**What is being summed.** A NOR column joins one selected cell and $N$ identical unselected cells in parallel between a bit line and a grounded source line. The silicon-on-insulator cells are modelled by channel current alone, with fixed stored charge and no voltage drop along the lines. With its control gate grounded, each unselected cell passes

$$I_{\rm off}=I_0\exp\left(-\frac{qV_T}{nkT}\right).\tag{1}$$

Here $q$ is the elementary charge, $k$ Boltzmann's constant and $T$ the absolute temperature. The threshold $V_T>0$ and slope factor $n$ refer to the control gate; $I_0$ is the subthreshold current extrapolated to threshold at the read drain bias.

**The leakage budget.** Total leakage must not exceed a fraction $f$ of the read current $I_r$. Taking logarithms of $NI_{\rm off}\le fI_r$ gives

$$\frac{qV_T}{nkT}\ge L,\qquad L\equiv\ln\frac{NI_0}{fI_r}.$$

For $L\le0$ any positive threshold satisfies this. For $L>0$ it is equivalent to the general statement

$$T\le\frac{qV_T}{nkL}.\tag{2}$$

Both $V_T$ and $I_0$ belong to the temperature being tested, so (2) is an implicit condition.

**The smallest model that resolves it.** Hold $n$, $I_0$ and $I_r$ constant and let the threshold fall linearly from $V_1$ at a reference temperature $T_1$:

$$V_T=V_*-\kappa T,\qquad V_*=V_1+\kappa T_1,\qquad\kappa>0.$$

Then $d\ln I_{\rm off}/dT=qV_*/(nkT^2)>0$, so leakage crosses the budget once. Collecting the terms in $T$ in (2) gives the ceiling

$$T\le T_{\max}=\frac{qV_*}{nkL+q\kappa}.\tag{3}$$

There the threshold is $V_*nkL/(nkL+q\kappa)$, positive as (1) requires. Inserting it in (2) returns $T_{\max}$, so model and general statement agree.

**The price of a cold threshold.** Using $V_1$ in (2) gives instead $T_c=qV_1/(nkL)$, and

$$T_{\max}-T_1=(T_c-T_1)\,\frac{nkL}{nkL+q\kappa}.$$

Whenever $T_c>T_1$, this shortcut overstates the ceiling.

**Numbers for a logger at 225 °C.** Assume $V_1$ = 1.0 V at $T_1$ = 300 K, $\kappa$ = 2 mV/K, $n$ = 2, $I_0$ = 200 nA and $I_r$ = 10 µA, and demand $f$ = 0.01. The results are this model's. At the logging temperature $V_T$ = 0.604 V and $I_{\rm off}$ = 0.177 nA.

| $N$ | $L$ | $T_{\max}$ (°C) | $T_c$ (°C) | Leakage at 225 °C (% of $I_r$) |
|---|---|---|---|---|
| 255 | 6.23 | 247 | 658 | 0.451 |
| 511 | 6.93 | 228 | 564 | 0.903 |
| 1023 | 7.62 | 210 | 488 | 1.81 |

The first two columns of cells meet the budget; the longest fails, although $T_c$ would pass it.

**Read as a length limit.** Solving for $N$ gives

$$N\le\frac{fI_r}{I_0}\exp\left(\frac{qV_T}{nkT}\right),$$

which allows 565 unselected cells at 225 °C. By (3), each doubling of $N$ adds the same amount, $nk\ln2/(qV_*)$, to $1/T_{\max}$.

The ceiling $T_{\max}$ falls slowly as the column grows and drops below the logging temperature of 225 °C beyond 565 cells, while the shortcut $T_c$ lies above it throughout and would allow a column about 100 times as long. Both are plotted against $N$ on a logarithmic axis, for $f$ = 0.01 and the cell parameters assumed above.

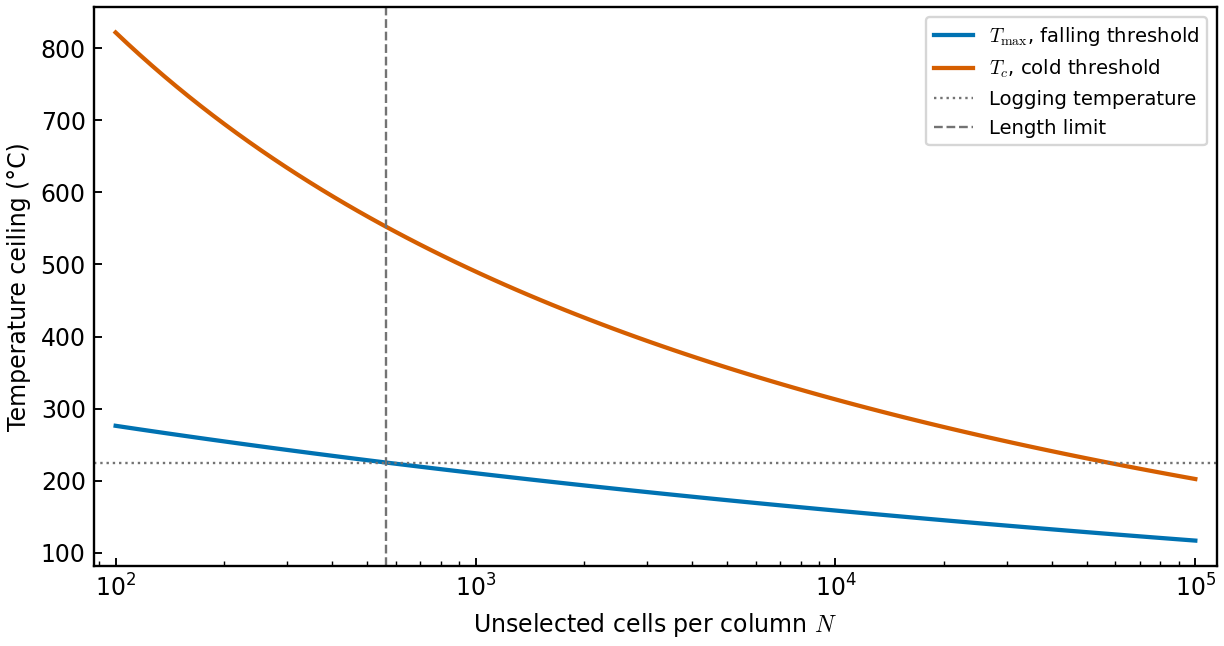

**Which threshold counts.** If the cells share $I_0$ and $n$ but have positive thresholds $V_T+\delta_i$, summing (1) replaces $N$ by

$$N_{\rm eff}=\sum_{i=1}^{N}e^{-q\delta_i/(nkT)}.$$

Choosing $V_T$ as the lowest threshold of any stored state makes $N_{\rm eff}\le N$, so (2) suffices for every data pattern. Conversely, one over-erased cell lying $(nkT/q)\ln(N+1)$ below otherwise equal thresholds doubles the leakage. For $N$ = 511 at 225 °C that shift is 0.536 V, which leaves its threshold positive.